# Chain with local voltage probes: effective transmission and Ohmic limit

## Question (15 marks)

A model semiconductor nanowire channel has one subband and joins two metal contacts. It is a chain of $N$ equal sites with spacing $a$, nearest-neighbour hopping $-t$ and on-site energy zero. The contacts, L and R, are matched: each is modelled as a semi-infinite continuation of the same chain. Every site $i$ of the channel is also coupled to a voltage probe of its own, which draws no net current and adds $-i\eta$ to the site energy.

(a) Find the effective transmission $T_\text{eff}$ from L to R in terms of the transmissions between all terminals. (4 marks)

(b) Find the two-terminal resistance for weak coupling to the probes, and its Ohmic limit. (8 marks)

(c) Evaluate it for $N=$ 40 sites and the assumed model parameters $a=$ 1 nm, $t=$ 0.5 eV, $\eta=$ 20 meV, and a Fermi energy 0.2 eV above the bottom of the band. (3 marks)

**Conventions.** The response is linear and the temperature is zero. All results are for one spin species; two equal species that do not mix conduct in parallel and halve every resistance. $T_{\alpha\beta}$ is the transmission probability from terminal $\beta$ to terminal $\alpha$, and $R_{\alpha\alpha}$ the reflection probability back into $\alpha$. Each terminal has one channel. The charge of the electron is $-e$, the channel length is $L=Na$, and

$$E=-2t\cos ka,\qquad \hbar v=2ta\sin ka,\qquad \ell_\phi=\frac{\hbar v}{2\eta},\qquad 0<ka<\pi .$$

## An attempt that is wrong

**The following answer to part (b) is wrong. It is printed so that its error can be located.**

> The probes turn the energy of a site into $-i\eta$. A wave of energy $E$ then decays as $e^{-\eta x/\hbar v}$ in amplitude and as $e^{-x/\ell_\phi}$ in probability. The coherent part of the transmission is
>
> $$T_{RL}=e^{-L/\ell_\phi}.$$
>
> The probes between $x$ and $x+dx$ absorb the fraction $e^{-x/\ell_\phi}\,dx/\ell_\phi$ of the incident carriers. They draw no net current, so they give every carrier back.
>
> A probe destroys the phase of a carrier. The chain is perfect and holds no impurity, so the carrier keeps its momentum and continues to the right. Each absorbed carrier therefore ends in R:
>
> $$T_\text{eff}=e^{-L/\ell_\phi}+\int_0^L\frac{e^{-x/\ell_\phi}}{\ell_\phi}\,dx=1 .$$
>
> The resistance is $R=h/e^2$ for every length and every $\eta$.

## The symptom

The claim can be tested on a channel of one site, where the algebra closes for every $\eta$. Write $u=\hbar v/a=2t\sin ka$. Each contact adds the self-energy $-te^{ika}$ to the site, with level width $\Gamma_L=\Gamma_R=u$. The probe, P, has the width $\Gamma_P=2\eta$. The Green's function of the site is

$$G=\frac{1}{E+2te^{ika}+i\eta}=\frac{1}{i(u+\eta)} .$$

With $T_{\alpha\beta}=\Gamma_\alpha\Gamma_\beta|G|^2$ for $\alpha\neq\beta$, and $R_{PP}=|1-i\Gamma_PG|^2$,

$$T_{RL}=\frac{u^2}{(u+\eta)^2},\qquad T_{RP}=T_{LP}=\frac{2\eta u}{(u+\eta)^2},\qquad 1-R_{PP}=\frac{4\eta u}{(u+\eta)^2}.$$

A carrier that leaves the probe for a contact reaches R with probability

$$\frac{T_{RP}}{1-R_{PP}}=\frac12 .$$

The attempt needs the value 1 here. Half of the carriers that the probe gives back return to L, although the chain holds no impurity. Adding the coherent and the returned part, with $T_{PL}=T_{RP}$, gives

$$T_\text{eff}=T_{RL}+\frac12T_{PL}=\frac{u}{u+\eta},\qquad \frac{1}{T_\text{eff}}=1+\frac{\eta}{u}=1+\frac{a}{2\ell_\phi}.$$

A single probe already raises the resistance above $h/e^2$.

## The faulty line

The error is the sentence "the carrier keeps its momentum and continues to the right".

The probe couples to one site. The site state $|j\rangle$ has overlaps of equal modulus with the Bloch states $k$ and $-k$, so the probe has no record of the direction from which a carrier came. It sends carriers both ways with equal strength. The local self-energy $-i\eta$ thus relaxes momentum as well as phase.

In the general formula of part (a), the attempt amounts to replacing the factor

$$p_j=\sum_i T_{Ri}\,(W^{-1})_{ij}$$

by 1 for every probe $j$. This factor is the probability that a carrier given back by probe $j$ ends in R, after any number of visits to further probes. It has to be calculated.

## Mended derivation

### (a) Effective transmission

The current that flows from terminal $\alpha$ into the channel is

$$I_\alpha=\frac{e^2}{h}\Big[(1-R_{\alpha\alpha})V_\alpha-\sum_{\beta\ne\alpha}T_{\alpha\beta}V_\beta\Big].\qquad\text{(1 mark)}$$

Set $V_L=V$ and $V_R=0$. The condition $I_i=0$ at each probe reads

$$\sum_jW_{ij}V_j=T_{iL}V,\qquad W_{ii}=1-R_{ii},\qquad W_{ij}=-T_{ij}\ \ (i\ne j).\qquad\text{(1 mark)}$$

Hence $V_i=\sum_j(W^{-1})_{ij}T_{jL}V$. The current that arrives in R is

$$-I_R=\frac{e^2}{h}\Big[T_{RL}V+\sum_iT_{Ri}V_i\Big].$$

Dividing by $e^2V/h$ gives

$$\boxed{T_\text{eff}=T_{RL}+\sum_{ij}T_{Ri}\,(W^{-1})_{ij}\,T_{jL}},\qquad R=\frac{h}{e^2}\,\frac1{T_\text{eff}}.\qquad\text{(2 marks)}$$

### (b) Weak probes

**Premise of the limit.** Let $\eta\to0$ and $N\to\infty$ with $N\eta$, $k$ and $t$ fixed. Then $a/\ell_\phi\to0$ while $L/\ell_\phi$ stays fixed.

**Green's function.** Inside the channel the wave number $q$ obeys $E+i\eta=-2t\cos qa$. To first order in $\eta$,

$$q=k+\frac{i\eta}{\hbar v}=k+\frac{i}{2\ell_\phi}.$$

A wave that meets the boundary between contact and channel is reflected with the amplitude

$$r=\frac{e^{iqa}-e^{ika}}{e^{-ika}-e^{iqa}},$$

which follows from matching the two waves at the adjoining sites. As $q\to k$ the numerator vanishes and the denominator tends to $-2i\sin ka\neq0$, so $r\to0$. In the limit, the Green's function in the channel is that of a uniform chain:

$$G_{ij}=\frac{e^{iqa|i-j|}}{2it\sin qa}\quad\Rightarrow\quad |G_{ij}|^2\to\Big(\frac{a}{\hbar v}\Big)^2e^{-a|i-j|/\ell_\phi}.\qquad\text{(2 marks)}$$

The modulus depends on $|i-j|$: emission to the left equals emission to the right.

**Transmissions.** The widths are $\Gamma_L=\Gamma_R=\hbar v/a$ and $\Gamma_i=2\eta=\hbar v/\ell_\phi$. With $x$ and $y$ the positions of probes $i$ and $j$, to leading order,

$$T_{RL}=e^{-L/\ell_\phi},\quad T_{iL}=\frac{a}{\ell_\phi}e^{-x/\ell_\phi},\quad T_{Ri}=\frac{a}{\ell_\phi}e^{-(L-x)/\ell_\phi},\quad T_{ij}=\frac{a^2}{\ell_\phi^2}e^{-|x-y|/\ell_\phi}.$$

From $R_{ii}=|1-i\Gamma_iG_{ii}|^2$ it follows that

$$1-R_{ii}=-2\Gamma_i\,\text{Im}\,G_{ii}-\Gamma_i^2|G_{ii}|^2\to\frac{2a}{\ell_\phi}-\frac{a^2}{\ell_\phi^2}.\qquad\text{(1 mark)}$$

The first term is twice the absorbed fraction $a/\ell_\phi$ of a wave that passes in one direction. It counts the two directions of emission.

**Equation for the return probability.** Multiplying the definition of $p_j$ by $W$ gives

$$(1-R_{jj})\,p_j=T_{Rj}+\sum_{i\ne j}p_i\,T_{ij}.$$

The term $-a^2/\ell_\phi^2$ of $1-R_{jj}$ moves to the right-hand side and supplies the missing term $i=j$ of the sum. Division by $2a/\ell_\phi$ and passage from the sum to an integral yield

$$p(x)=\frac12e^{-(L-x)/\ell_\phi}+\frac1{2\ell_\phi}\int_0^Lp(y)\,e^{-|x-y|/\ell_\phi}\,dy .\qquad\text{(1 mark)}$$

Differentiate twice. The exponentials reproduce themselves with the factor $1/\ell_\phi^2$, and the kink of the kernel at $y=x$ contributes $-p/\ell_\phi^2$. Therefore

$$p''=\frac{p}{\ell_\phi^2}-\frac{p}{\ell_\phi^2}=0,$$

and $p$ is linear in $x$.

The two constants follow from the ends. At $x=0$ every term on the right varies as $e^{x/\ell_\phi}$, so $\ell_\phi p'(0)=p(0)$. At $x=L$ the first term contributes $\frac12$ to both $p$ and $\ell_\phi p'$, whereas the integral contributes to them with opposite signs, so $p(L)+\ell_\phi p'(L)=1$. The solution is

$$p(x)=\frac{x+\ell_\phi}{L+2\ell_\phi}.\qquad\text{(2 marks)}$$

At mid-channel $p=\frac12$, as symmetry requires. The attempt had $p=1$ throughout.

**Result.** Insert $p$ in the formula of part (a):

$$T_\text{eff}=e^{-L/\ell_\phi}+\int_0^L\frac{x+\ell_\phi}{L+2\ell_\phi}\,\frac{e^{-x/\ell_\phi}}{\ell_\phi}\,dx .$$

The integral equals $2\ell_\phi/(L+2\ell_\phi)-e^{-L/\ell_\phi}$. The coherent term cancels, and

$$\boxed{R=\frac{h}{e^2}\Big(1+\frac{L}{2\ell_\phi}\Big),\qquad \ell_\phi=\frac{\hbar v}{2\eta}}\qquad\text{(1 mark)}$$

For $L\gg\ell_\phi$ the resistance grows in proportion to length, with

$$\frac{R}{L}\to\frac{h}{2e^2\ell_\phi}.\qquad\text{(1 mark)}$$

**Check by the Einstein relation.** A carrier of speed $v$ meets a probe at the rate $1/\tau=v/\ell_\phi$ and leaves it with a random direction. Its velocity correlation is $v^2e^{-s/\tau}$ after a time $s$, so the diffusion constant is

$$D=\int_0^\infty v^2e^{-s/\tau}\,ds=v^2\tau=v\ell_\phi .$$

The density of states per length and spin is $2/(hv)$. The one-dimensional conductivity is then $e^2\cdot\frac{2}{hv}\cdot v\ell_\phi=2e^2\ell_\phi/h$, the inverse of the resistance per length found above. The time $\tau$ in this calculation is a momentum relaxation time, and it equals the time between phase-breaking events.

### (c) Size of the error in the nanowire channel

The Fermi energy gives $\cos ka=$ 0.800, hence $v=$ 9.12 × 10⁵ m/s and $\ell_\phi=$ 15 nm. The channel length is $L=$ 40 nm, so $L/(2\ell_\phi)=$ 1.33. (1 mark)

| Quantity, one spin species | Wrong attempt | Mended result |
|---|---|---|
| $T_\text{eff}$ | 1 | 0.429 |
| $R$ in kΩ | 25.8 | 60.2 |
| $R$ in kΩ, two species in parallel | 12.9 | 30.1 |

(1 mark)

The attempt misses 34.4 kΩ per spin species, which is 57.1 per cent of the mended resistance. The mended value is larger by the factor 2.33. The missing resistance grows by 0.860 kΩ for each added nanometre of channel. (1 mark)

These values belong to the model with its assumed parameters.

The mended resistance starts close to the constant $h/e^2$ of the wrong attempt and approaches the Ohmic line $hL/(2e^2\ell_\phi)$ as the channel grows longer. The two limiting lines cross at $L=2\ell_\phi=$ 30 nm, where the mended resistance is twice $h/e^2$. Plotted is the resistance of one spin species against channel length on logarithmic axes, with $a=$ 1 nm, $t=$ 0.5 eV, $\eta=$ 20 meV and the Fermi energy 0.2 eV above the bottom of the band held fixed.

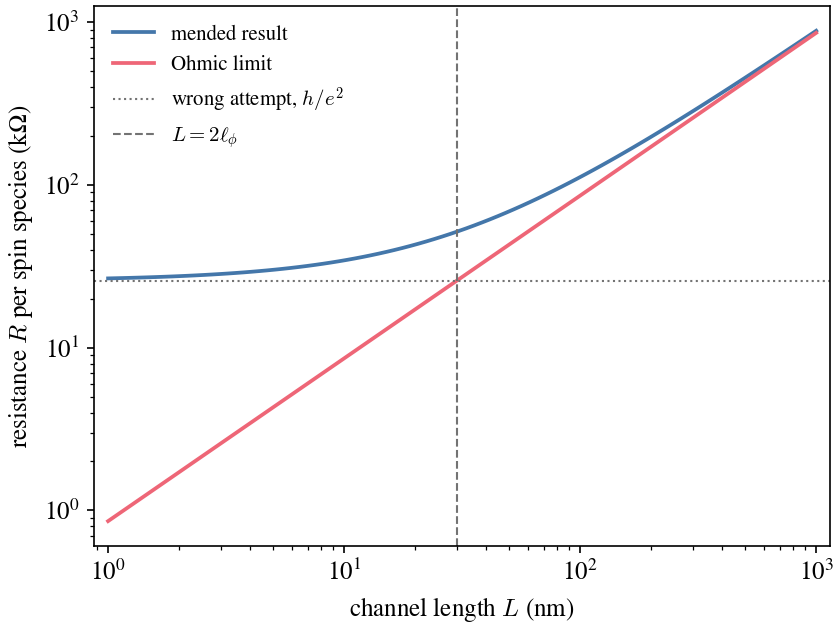

**Check on the finite chain.** The weak-probe limit can be compared with the formula of part (a) for the stated number of sites. Define

$$g_n=\frac{\sin(nqa)-e^{ika}\sin((n-1)qa)}{\sin qa}.$$

This sequence solves the chain equation and meets the condition $g_0=e^{ika}g_1$ that the left contact imposes. Its mirror image meets the condition at the right contact. The Green's function of the finite channel is therefore

$$G_{ij}=\frac{g_{\min(i,j)}\;g_{N+1-\max(i,j)}}{t\,\big(e^{ika}g_N-g_{N+1}\big)} .$$

Here $q$ is taken from $E+i\eta=-2t\cos qa$ without expansion. Forming $W$ from this $G_{ij}$ and inverting it gives $R=$ 60.3 kΩ per spin species. It agrees with the boxed result to within 1 per cent.

## Marking the wrong attempt

The decay law and the coherent term $T_{RL}=e^{-L/\ell_\phi}$ are correct and earn the 2 marks for the Green's function in part (b). The remaining marks of part (b) require the two-way emission of the probes. An answer $R=h/e^2$ earns none of them, since it sets $p_j=1$ where the one-site channel already gives $\frac12$.